\section*{Question}

I describe a Hf--O bond in a HfO$_2$ gate oxide as a Morse bond of depth $D$ and range parameter $a$. The enhanced local field pulls on it with a constant force $F$. How do I derive the barrier against rupture in closed form, and how does it vanish when $F$ approaches the critical force? I would also like to know what goes wrong if I take the barrier and its slope at a stress voltage and extrapolate linearly to a lower voltage.

\section*{Answer}

With $f=2F/(aD)$, $0<f<1$, and $s=\sqrt{1-f}$, the barrier is
\begin{equation}
B=D\left[s-\frac f2\ln\frac{1+s}{1-s}\right],
\label{eq:result}
\end{equation}
and it vanishes as $\tfrac23D(1-f)^{3/2}$ for $f\to1$. It is a convex function of the force, so the linear extrapolation gives too low a barrier at the lower voltage. The derivation follows.

\subsection*{1. Premises and conventions}

Let $r$ be the bond length, $r_e$ its value at the minimum of the unloaded bond, and $x=r-r_e$ the elongation. The premises are these.

\begin{enumerate}
\item The bond energy is the Morse function
\begin{equation}
M(x)=D\left(1-e^{-ax}\right)^2,\qquad D>0,\quad a>0 .
\label{eq:morse}
\end{equation}
Its zero is at the unloaded minimum, $M(0)=0$, and $M\to D$ for $x\to\infty$.
\item The two ends are pulled apart by forces of equal magnitude $F>0$ and opposite direction along the bond. $F$ does not depend on $x$.
\item The barrier $B$ is the difference of classical potential energy between the top and the bottom of the loaded bond. Zero-point energy is not included.
\end{enumerate}

When the bond length grows by $dx$, the pair of forces does the work $F\,dx$. The potential energy of the loaded bond is therefore, up to a constant,
\begin{equation}
U(x)=M(x)-Fx .
\label{eq:tilt}
\end{equation}
Since $M$ stays below $D$ for $x>0$ while $-Fx$ falls without limit, $U\to-\infty$ for $x\to\infty$. Any minimum of $U$ is thus metastable, and the barrier is the height of the maximum that separates it from large $x$.

\subsection*{2. The critical force}

Put $y=e^{-ax}$, which is positive and decreases with $x$, with $dy/dx=-ay$. The restoring force of the bond is
\begin{equation}
M'(x)=2D(1-y)\,(ay)=2aD\,y(1-y).
\label{eq:restoring}
\end{equation}
Completing the square,
\begin{equation}
y(1-y)=\frac14-\left(y-\frac12\right)^2\le\frac14 ,
\end{equation}
with equality at $y=\tfrac12$, that is, at $x_c=(\ln2)/a$. The largest force that the bond can balance is therefore
\begin{equation}
F_c=\frac{aD}{2},
\label{eq:fc}
\end{equation}
and $f=2F/(aD)=F/F_c$ is the force in units of this critical value. For $f>1$ the slope $U'=M'-F$ is negative everywhere and there is no bound position. From here on $0<f<1$.

\subsection*{3. The minimum and the maximum}

A stationary point of $U$ requires $M'(x)=F=aDf/2$. With the restoring force \eqref{eq:restoring} this becomes
\begin{equation}
y^2-y+\frac f4=0,
\qquad
y_\pm=\frac{1\pm\sqrt{1-f}}2=\frac{1\pm s}{2}.
\label{eq:roots}
\end{equation}
Since $0<s<1$, both roots are positive, and each belongs to a real elongation $x=-(\ln y)/a$.

To tell which is which, factor the slope of the loaded potential:
\begin{equation}
U'(x)=2aD\left[y(1-y)-\frac f4\right]=-2aD\,(y-y_+)(y-y_-).
\end{equation}
As $x$ increases, $y$ decreases and passes first $y_+$, then $y_-$. The slope is negative for $y>y_+$, positive for $y_-<y<y_+$, and negative again for $y<y_-$. Hence $U$ has a minimum at $x_m$ and a maximum at $x_b>x_m$, where
\begin{equation}
x_m=-\frac1a\ln\frac{1+s}{2},
\qquad
x_b=-\frac1a\ln\frac{1-s}{2}.
\label{eq:positions}
\end{equation}
Their distance is
\begin{equation}
\Delta x=x_b-x_m=\frac1a\ln\frac{1+s}{1-s}.
\label{eq:dx}
\end{equation}

\subsection*{4. The barrier}

By the definition of the barrier and the loaded potential \eqref{eq:tilt},
\begin{equation}
B=U(x_b)-U(x_m)=\left[M(x_b)-M(x_m)\right]-F\,\Delta x .
\end{equation}
For the first part, $1-y_-=(1+s)/2$ and $1-y_+=(1-s)/2$, so
\begin{equation}
M(x_b)-M(x_m)=D\,\frac{(1+s)^2-(1-s)^2}{4}=Ds .
\end{equation}
For the second part, $F=aDf/2$ and the distance \eqref{eq:dx} give
\begin{equation}
F\,\Delta x=\frac{aDf}{2}\cdot\frac1a\ln\frac{1+s}{1-s}
=\frac{Df}{2}\ln\frac{1+s}{1-s}.
\end{equation}
The difference of the two is the barrier \eqref{eq:result}. The term $Ds$ is the bond energy still to be paid between $x_m$ and $x_b$, and the logarithm is the work that the pulling force contributes over that distance.

\subsection*{5. How the barrier closes}

Write $B=D\,b$. With $f=1-s^2$ and $\tfrac12\ln\frac{1+s}{1-s}=\operatorname{artanh}s$,
\begin{equation}
b=s-(1-s^2)\operatorname{artanh}s .
\end{equation}
For $0<s<1$ the series $\operatorname{artanh}s=\sum_{k\ge0}s^{2k+1}/(2k+1)$ converges. The term $s$ cancels against $k=0$. Collecting equal powers of the rest gives
\begin{equation}
b=\sum_{k=1}^{\infty}\left(\frac1{2k-1}-\frac1{2k+1}\right)s^{2k+1}
=\frac23s^3+\frac2{15}s^5+\dots
\label{eq:series}
\end{equation}
All coefficients are positive, so $b>\tfrac23s^3$. For the terms with $k\ge2$ use $s^{2k+1}\le s^5$, with strict inequality for $k\ge3$. Their coefficients telescope to the sum $\tfrac13$. Therefore
\begin{equation}
\frac23s^3<b<\frac23s^3+\frac13s^5 .
\label{eq:bounds}
\end{equation}
Dividing by $\tfrac23s^3$ and inserting $s^2=1-f$,
\begin{equation}
1<\frac{B}{\tfrac23D(1-f)^{3/2}}<1+\frac{1-f}{2}.
\label{eq:ratio}
\end{equation}
The right-hand side tends to 1 for $f\to1$, which proves the limiting law
\begin{equation}
B\simeq\frac23D\,(1-f)^{3/2}\qquad(f\to1).
\label{eq:critical}
\end{equation}

The exponent can be read off from the shape of the restoring force near its maximum. With $\xi=x-x_c$ one has $y=\tfrac12e^{-a\xi}$, and the restoring force becomes
\begin{equation}
M'=F_c\left[1-\left(1-e^{-a\xi}\right)^2\right]\simeq F_c\left(1-a^2\xi^2\right)
\end{equation}
to second order in $a\xi$. Subtracting $F=F_c(1-s^2)$ leaves $U'\simeq F_c(s^2-a^2\xi^2)$, which vanishes at $\xi=\pm s/a$. The barrier is the area under this parabola:
\begin{equation}
\int_{-s/a}^{s/a}F_c\left(s^2-a^2\xi^2\right)d\xi=\frac{4F_cs^3}{3a}=\frac23Ds^3 .
\end{equation}
The width of the parabola scales as $(1-f)^{1/2}$ and its height as $1-f$. Their product has the exponent $3/2$.

\subsection*{6. Weak force}

Since $(1-s)(1+s)=f$, the logarithm can be written as $2\ln(1+s)-\ln f$. With $s=1-f/2+O(f^2)$ and $\ln(1+s)=\ln2+O(f)$, the barrier becomes
\begin{equation}
B=D\left[1-\frac f2\left(1+\ln\frac4f\right)\right]+O(Df^2)\qquad(f\to0).
\label{eq:weak}
\end{equation}
It tends to the full depth $D$, as it must for an unloaded bond. The term $f\ln f$ shows that $B$ has no Taylor expansion in $F$ about zero force: the maximum moves out to infinite elongation as the force is removed.

\subsection*{7. Slope and curvature with respect to the force}

Differentiate $B=M(x_b)-M(x_m)-F(x_b-x_m)$ with respect to $F$ at fixed $D$ and $a$:
\begin{equation}
\frac{dB}{dF}=\left[M'(x_b)-F\right]\frac{dx_b}{dF}-\left[M'(x_m)-F\right]\frac{dx_m}{dF}-\Delta x=-\Delta x .
\label{eq:slope}
\end{equation}
Both brackets vanish because $x_b$ and $x_m$ are stationary points. The barrier thus falls with force, at a rate equal to the distance from minimum to maximum.

For the curvature, the derivative of $\ln\frac{1+s}{1-s}$ with respect to $s$ is $2/(1-s^2)=2/f$. Further, $ds/df=-1/(2s)$ and $df/dF=2/(aD)$. Hence
\begin{equation}
\frac{d^2B}{dF^2}=-\frac{d\,\Delta x}{dF}
=-\frac1a\cdot\frac2f\cdot\left(-\frac1{2s}\right)\cdot\frac{2}{aD}
=\frac{2}{a^2D\,f s}>0 .
\label{eq:convex}
\end{equation}
The barrier is a convex function of the force, so each of its tangents lies below the curve except at the point of contact.

\subsection*{8. The error of a linear extrapolation}

Let index 2 denote the stress condition and index 1 a condition with a smaller force, $F_1<F_2$. A linear model that matches the barrier and its slope at stress predicts
\begin{equation}
B_{\rm lin}=B_2+\Delta x_2\,(F_2-F_1)
\label{eq:lin}
\end{equation}
at condition 1. Abbreviate $\Lambda=\ln\frac{1+s}{1-s}$, so that $B=D(s-f\Lambda/2)$ and $\Delta x\,F=Df\Lambda/2$. Then
\begin{align}
B_1-B_{\rm lin}
&=D\left[s_1-\frac{f_1\Lambda_1}{2}-s_2+\frac{f_2\Lambda_2}{2}-\frac{(f_2-f_1)\Lambda_2}{2}\right]\nonumber\\
&=D\left[s_1-s_2-\frac{f_1}{2}\left(\Lambda_1-\Lambda_2\right)\right]>0 ,
\label{eq:gap}
\end{align}
where the sign follows from convexity.

To turn this into a lifetime, add one more premise: the mean time to rupture of a single bond is $\tau=\tau_0\exp[B/(k_BT)]$, with $\tau_0$ independent of the force. If the linear model is fitted to the same $\tau$ at stress, $\tau_0$ cancels, and
\begin{equation}
\frac{\tau_1}{\tau_{\rm lin}}=\exp\frac{B_1-B_{\rm lin}}{k_BT}>1 .
\label{eq:tau}
\end{equation}
For this bond the linear extrapolation to lower force underestimates the lifetime.

\subsection*{9. From the oxide voltage to the force}

Let the Hf end carry a fixed charge $+q$ and the O end $-q$, and let the direction from O to Hf be that of the local field $E_{\rm loc}$, taken as uniform over the bond. The field energy of the pair is $-qE_{\rm loc}\,r$. Comparison with the loaded potential \eqref{eq:tilt} gives $F=qE_{\rm loc}$. The force appears once, not twice, because $x$ is the relative coordinate of the two ends.

For a voltage $V$ across an oxide of thickness $d$, the average field is $V/d$. Write the local field as $E_{\rm loc}=gV/d$ with a constant enhancement factor $g$. Then
\begin{equation}
F=\frac{q\,g\,V}{d},\qquad f=\frac{2q\,g\,V}{aD\,d}.
\label{eq:field}
\end{equation}

\subsection*{10. Numerical illustration: a model Hf--O bond}

The bond parameters are assumed: depth $D=$ 4~eV, range parameter $a=$ 15~nm$^{-1}$, charge $q=$ 2 elementary charges, and enhancement factor $g=$ 7. The results therefore belong to this model bond. The oxide is 4~nm thick, the temperature is 400~K, the stress voltage is 4~V and the lower voltage is 2~V.

The critical force \eqref{eq:fc} is 30~eV/nm. The relations \eqref{eq:field}, \eqref{eq:dx} and \eqref{eq:result} then give:

\begin{center}
\begin{tabular}{lcc}
 & stress & lower voltage\\
\hline
$V$ (V) & 4 & 2\\
$F$ (eV/nm) & 14 & 7\\
$f$ & 0.467 & 0.233\\
$s$ & 0.730 & 0.876\\
$\Delta x$ (nm) & 0.124 & 0.181\\
$B$ (eV) & 1.19 & 2.24\\
\end{tabular}
\end{center}

At stress, the limiting law \eqref{eq:critical} would give 1.04~eV, below the full barrier of 1.19~eV, as the bounds \eqref{eq:ratio} require.

The linear extrapolation \eqref{eq:lin} from stress predicts a barrier of 2.05~eV at the lower voltage, whereas the Morse bond has 2.24~eV. The shortfall is 0.182~eV. By the lifetime ratio \eqref{eq:tau}, the model bond lasts 199 times as long at 2~V as the linear extrapolation predicts.

The barrier of the Morse bond bends upwards away from the straight line of the linear extrapolation, and the gap widens as the voltage falls below its stress value. Both are plotted against the oxide voltage for $D=$ 4~eV, $a=$ 15~nm$^{-1}$, $q=$ 2 elementary charges, $g=$ 7 and $d=$ 4~nm, with the line touching the curve at the stress voltage of 4~V.

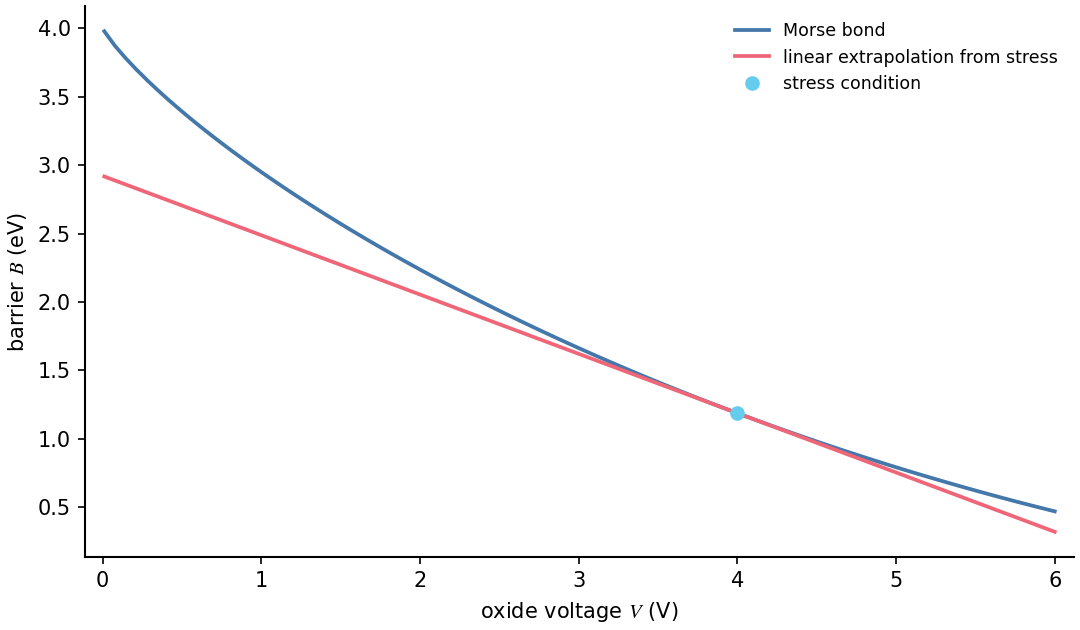

